\section*{Projected position and Berry curvature of massive Dirac bands: where do the spin terms and the sign come from?}

\textbf{Question.} I describe one valley of a model for Pb$_{1-x}$Sn$_x$Te near band inversion by the isotropic Dirac Hamiltonian
\begin{equation}
H=\hbar v\,\boldsymbol\alpha\cdot\mathbf k+\Delta\,\beta ,
\end{equation}
where $2|\Delta|$ is the gap and $\Delta$ changes sign at the inversion. A Foldy--Wouthuysen transformation $U$ makes $H$ diagonal in the bands, but it also changes the position operator. What is the part of $U\mathbf xU^\dagger$ that stays within the bands, and why do its components fail to commute? How does a potential then produce spin-orbit coupling, and what is the sign of the monopole when the gap closes? I would like a check that does not rest on differentiating $U$.

\bigskip
\textbf{Answer.} Divide by $\hbar v$ and set
\begin{equation}
D=\frac{H}{\hbar v}=\boldsymbol\alpha\cdot\mathbf k+\kappa\beta,\qquad \kappa=\frac{\Delta}{\hbar v},\qquad w=\sqrt{k^2+\kappa^2},
\end{equation}
so that $D^2=w^2$ and the bands lie at $\pm\hbar v w$. Take $\kappa>0$ first. The conventions are $\mathbf x=i\nabla_{\mathbf k}$, acting as the unit matrix on the four components, and
\begin{equation}
\alpha_i\alpha_j=\delta_{ij}+i\epsilon_{ijk}\Sigma_k,\qquad [\Sigma_i,\Sigma_j]=2i\epsilon_{ijk}\Sigma_k,\qquad \beta\alpha_i=-\alpha_i\beta,\qquad \beta^2=1 .
\end{equation}
A matrix is even if it commutes with $\beta$ and odd if it anticommutes with $\beta$. Once $UDU^\dagger=\beta w$, the even part of an operator is its projection onto the two bands. The result is
\begin{equation}
\mathbf r=\mathbf x+\mathbf A,\qquad \mathbf A=\frac{\mathbf k\times\boldsymbol\Sigma}{2w(w+\kappa)},
\label{r}
\end{equation}
\begin{equation}
[r_i,r_j]=i\epsilon_{ijk}\Omega_k,\qquad
\boldsymbol\Omega=-\frac{1}{2w^3}\left[\kappa\boldsymbol\Sigma+\frac{\mathbf k(\mathbf k\cdot\boldsymbol\Sigma)}{w+\kappa}\right].
\label{omega}
\end{equation}

\subsection*{Derivation 1: differentiate the transformation}

Let $a=w+\kappa$ and $n=\sqrt{2wa}$, and take
\begin{equation}
U=\frac{a+\beta\,\boldsymbol\alpha\cdot\mathbf k}{n},\qquad U^\dagger=\frac{a-\beta\,\boldsymbol\alpha\cdot\mathbf k}{n}.
\end{equation}
Since $(\beta\boldsymbol\alpha\cdot\mathbf k)^2=-k^2$ and $a^2+k^2=2wa$, $U$ is unitary. Because $\beta\boldsymbol\alpha\cdot\mathbf k$ anticommutes with $D$, $DU^\dagger=UD$, and hence
\begin{equation}
UDU^\dagger=U^2D=\frac{\kappa+\beta\boldsymbol\alpha\cdot\mathbf k}{w}\,(\boldsymbol\alpha\cdot\mathbf k+\kappa\beta)=\beta w .
\end{equation}

The position operator becomes $Ux_iU^\dagger=x_i+iU\partial_iU^\dagger$, with
\begin{equation}
iU\partial_iU^\dagger=\frac{i}{n^2}(a+\beta\boldsymbol\alpha\cdot\mathbf k)\left(\frac{k_i}{w}-\beta\alpha_i\right)-i\frac{\partial_i n}{n}.
\end{equation}
The even terms in the product are $ak_i/w$ and
\begin{equation}
-\beta(\boldsymbol\alpha\cdot\mathbf k)\beta\alpha_i=(\boldsymbol\alpha\cdot\mathbf k)\alpha_i=k_i-i(\mathbf k\times\boldsymbol\Sigma)_i .
\end{equation}
The scalar terms add up to $ik_i(a+w)/(wn^2)$. They cancel against the last term, because $\partial_i n/n=\partial_i(n^2)/(2n^2)=k_i(a+w)/(wn^2)$. What remains is $(\mathbf k\times\boldsymbol\Sigma)_i/n^2$, which is \eqref{r}.

For the commutator write $\mathbf A=f\,\mathbf k\times\boldsymbol\Sigma$ with $f=1/(2wa)$. From $[x_i,A_j]=i\partial_iA_j$,
\begin{equation}
\boldsymbol\Omega=\nabla_{\mathbf k}\times\mathbf A-i\,\mathbf A\times\mathbf A .
\end{equation}
The two pieces are
\begin{equation}
\nabla_{\mathbf k}\times\mathbf A=-2f\boldsymbol\Sigma+\frac{f'}{k}\left[\mathbf k(\mathbf k\cdot\boldsymbol\Sigma)-k^2\boldsymbol\Sigma\right],\qquad
-i\,\mathbf A\times\mathbf A=2f^2\,\mathbf k(\mathbf k\cdot\boldsymbol\Sigma),
\end{equation}
where $f'=df/dk$ and $f'/k=-(2w+\kappa)/(2w^3a^2)$. With $k^2=(w-\kappa)a$, the coefficient of $\boldsymbol\Sigma$ is
\begin{equation}
-\frac{1}{wa}+\frac{(w-\kappa)(2w+\kappa)}{2w^3a}=-\frac{\kappa(w+\kappa)}{2w^3a}=-\frac{\kappa}{2w^3},
\end{equation}
and that of $\mathbf k(\mathbf k\cdot\boldsymbol\Sigma)$ is
\begin{equation}
-\frac{2w+\kappa}{2w^3a^2}+\frac{1}{2w^2a^2}=-\frac{1}{2w^3a}.
\end{equation}
Together they give \eqref{omega}.

\subsection*{Derivation 2: use the boost algebra}

This route never writes $U$ down. Define
\begin{equation}
\mathbf N=\tfrac12(\mathbf xD+D\mathbf x),\qquad \mathbf J=\mathbf x\times\mathbf k+\tfrac12\boldsymbol\Sigma .
\end{equation}
Since $[x_i,D]=i\alpha_i$, one may write $N_i=x_iD-\tfrac i2\alpha_i=Dx_i+\tfrac i2\alpha_i$. Using the first form for the left factor and the second for the right factor,
\begin{equation}
N_iN_j=x_iw^2x_j+\tfrac i2x_iD\alpha_j-\tfrac i2\alpha_iDx_j+\tfrac14\alpha_i\alpha_j .
\end{equation}
Now subtract the same expression with $i$ and $j$ exchanged. The first term gives $2i(k_ix_j-k_jx_i)$. With $\{D,\alpha_i\}=2k_i$, the middle terms give $-i(k_ix_j-k_jx_i)-\tfrac12[\alpha_i,\alpha_j]$. The last gives $\tfrac14[\alpha_i,\alpha_j]$. The sum is
\begin{equation}
[N_i,N_j]=i(k_ix_j-k_jx_i)-\tfrac14[\alpha_i,\alpha_j]=-i\epsilon_{ijk}J_k .
\label{boost}
\end{equation}

Suppose a unitary matrix function $U(\mathbf k)$ gives $UDU^\dagger=\beta w$ and respects rotations, parity and time reversal. Then $U\mathbf xU^\dagger=\mathbf r+\mathbf O$ with $\mathbf O(\mathbf k)$ odd. As $\mathbf O$ anticommutes with $\beta w$, it drops out of the transformed boost:
\begin{equation}
UN_iU^\dagger=\tfrac12\{r_i,\beta w\}=\beta\left(wr_i+\frac{ik_i}{2w}\right).
\end{equation}
Rotational symmetry leaves $\mathbf J$ unchanged. Insert this into \eqref{boost}. The terms from $ik_i/(2w)$ are symmetric in $i,j$ and cancel, so
\begin{equation}
w^2[r_i,r_j]+i(k_ir_j-k_jr_i)=-i\epsilon_{ijk}J_k .
\end{equation}
Since $k_ir_j-k_jr_i=-\epsilon_{ijk}(\mathbf r\times\mathbf k)_k$,
\begin{equation}
[r_i,r_j]=-\frac{i}{w^2}\epsilon_{ijk}S_k,\qquad \mathbf S=\mathbf J-\mathbf r\times\mathbf k=\tfrac12\boldsymbol\Sigma-\mathbf A\times\mathbf k .
\label{spin}
\end{equation}
The components of $\mathbf r$ fail to commute because the angular momentum left after subtracting $\mathbf r\times\mathbf k$ is not zero.

It remains to find $\mathbf A$. Within one band, rotations allow the vectors $\mathbf k$, $\boldsymbol\Sigma$, $\mathbf k(\mathbf k\cdot\boldsymbol\Sigma)$ and $\mathbf k\times\boldsymbol\Sigma$, with real coefficients that depend on $k$. Parity removes the second and third, and time reversal removes the first. Hence $\mathbf A=f(k)\,\mathbf k\times\boldsymbol\Sigma$. Evaluate $[r_1,r_2]$ at $\mathbf k=(0,0,k)$, first from this form and then from \eqref{spin}:
\begin{equation}
i(-2f+2k^2f^2)\Sigma_3=-\frac{i}{2w^2}\Sigma_3 .
\end{equation}
This is a quadratic equation for $f$, with roots
\begin{equation}
f=\frac{1\pm\kappa/w}{2k^2}.
\end{equation}
For $\kappa>0$ the roots never meet, so a continuous $f$ keeps one sign. Boundedness at $k=0$ selects the lower sign in both bands, and $k^2=(w-\kappa)(w+\kappa)$ turns it into $f=1/[2w(w+\kappa)]$. This is \eqref{r}. Then
\begin{equation}
\mathbf S=\left(\tfrac12-fk^2\right)\boldsymbol\Sigma+f\,\mathbf k(\mathbf k\cdot\boldsymbol\Sigma)=\frac{\kappa}{2w}\boldsymbol\Sigma+\frac{\mathbf k(\mathbf k\cdot\boldsymbol\Sigma)}{2w(w+\kappa)},
\end{equation}
and $\boldsymbol\Omega=-\mathbf S/w^2$ is \eqref{omega}.

\subsection*{Spin-orbit coupling, inversion and the monopole}

Add a potential energy with uniform gradient, $V(\mathbf x)=V_0+\mathbf G\cdot\mathbf x$. The even part of $UVU^\dagger$ is
\begin{equation}
V(\mathbf r)=V(\mathbf x)+\frac{\boldsymbol\Sigma\cdot(\mathbf G\times\mathbf k)}{2w(w+\kappa)} .
\end{equation}
The second term is the spin-orbit coupling. As $k\to0$ its prefactor tends to $1/(4\kappa^2)=\hbar^2v^2/(4\Delta^2)$. At wave vector $\mathbf k$ its two eigenvalues differ by $|\mathbf G\times\mathbf k|/[w(w+\kappa)]$.

For $\Delta<0$, let $\Gamma=-i\alpha_1\alpha_2\alpha_3$. It commutes with $\boldsymbol\alpha$, $\boldsymbol\Sigma$ and $\mathbf x$ and anticommutes with $\beta$, so $\Gamma D\Gamma$ is the Dirac matrix with $\kappa$ replaced by $|\kappa|$. Use $U\Gamma$, with $U$ built from $|\kappa|$. Equations \eqref{r} and \eqref{omega} then hold with $|\kappa|$, and in these frames $\mathbf r$ is the same for $\Delta$ and $-\Delta$.

When the gap closes at fixed $\mathbf k\neq0$, define the helicity $\lambda=\boldsymbol\Sigma\cdot\mathbf k/(2k)$. Then
\begin{equation}
\boldsymbol\Omega\to-\lambda\,\frac{\mathbf k}{k^3}.
\end{equation}
With $[r_i,r_j]=+i\epsilon_{ijk}\Omega_k$, the monopole therefore has strength $-\lambda$.

As a numerical case, take assumed model parameters $\hbar v=0.33$ eV\,nm and $\Delta=30$ meV, which give $\kappa=0.0909$ nm$^{-1}$. At $k=0.05$ nm$^{-1}$ the curvature has magnitude $1/(2w^2)=46.4$ nm$^2$ for spin and curvature components along $\mathbf k$, and $\kappa/(2w^3)=40.7$ nm$^2$ for those across it. A field of 0.001 V\,nm$^{-1}$ perpendicular to $\mathbf k$ makes the spin-orbit splitting 2.48 meV. These are values of the model, not of a particular alloy.

How does the curvature turn into that of a monopole as the gap closes? The two magnitudes, for spin and curvature components along $\mathbf k$ and across it, are plotted against $|\Delta|$ at fixed $k=0.05$ nm$^{-1}$ and $\hbar v=0.33$ eV\,nm. As $|\Delta|$ decreases to zero, the one along $\mathbf k$ rises to the monopole value $1/(2k^2)=200$ nm$^2$, while the one across $\mathbf k$ passes through a maximum and then vanishes.

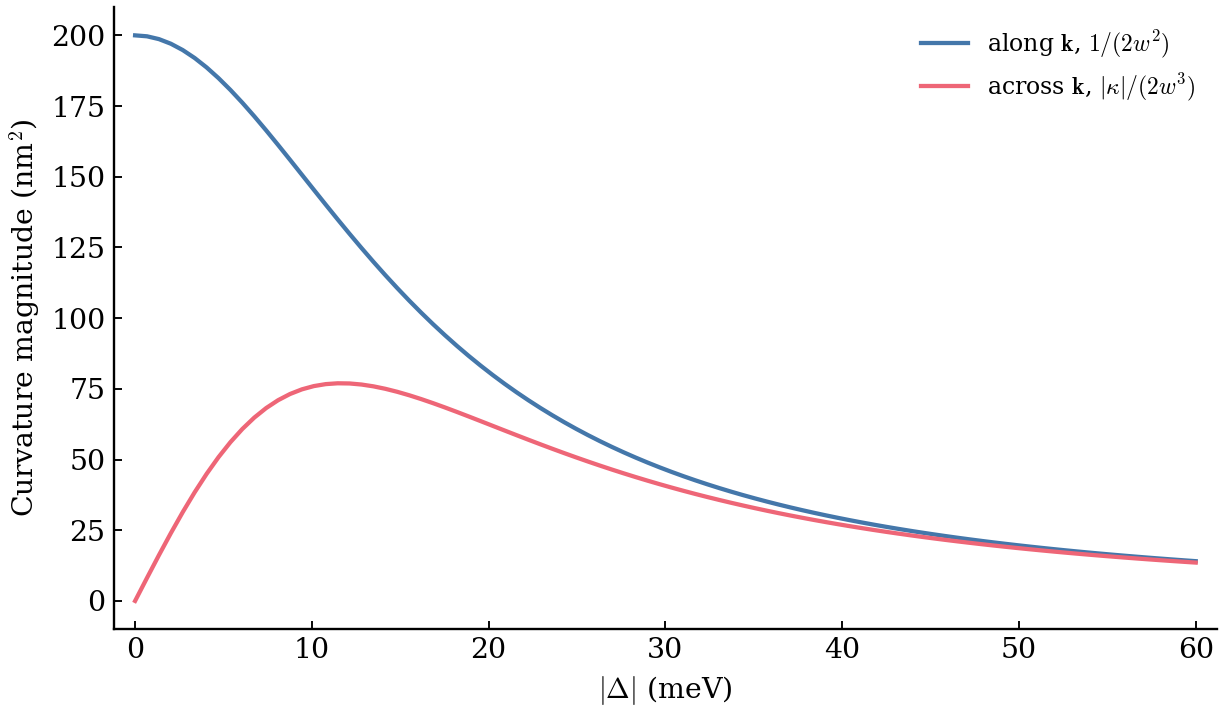

\subsection*{What each route assumes}

Both routes assume the isotropic Hamiltonian, a nonzero gap and $\mathbf x=i\nabla_{\mathbf k}$ times the unit matrix. The potential step also assumes a uniform gradient and drops the odd part, which couples the bands.

\textbf{Derivation 1} assumes the explicit $U$. It needs no symmetry argument, since the matrix products and derivatives fix every coefficient.

\textbf{Derivation 2} assumes that a diagonalising $U$ exists which respects rotations, parity and time reversal and gives a continuous $\mathbf A$ with $f$ bounded at $k=0$. It needs no formula for $U$. In return it shows that every such $U$ leads to the same $\mathbf r$.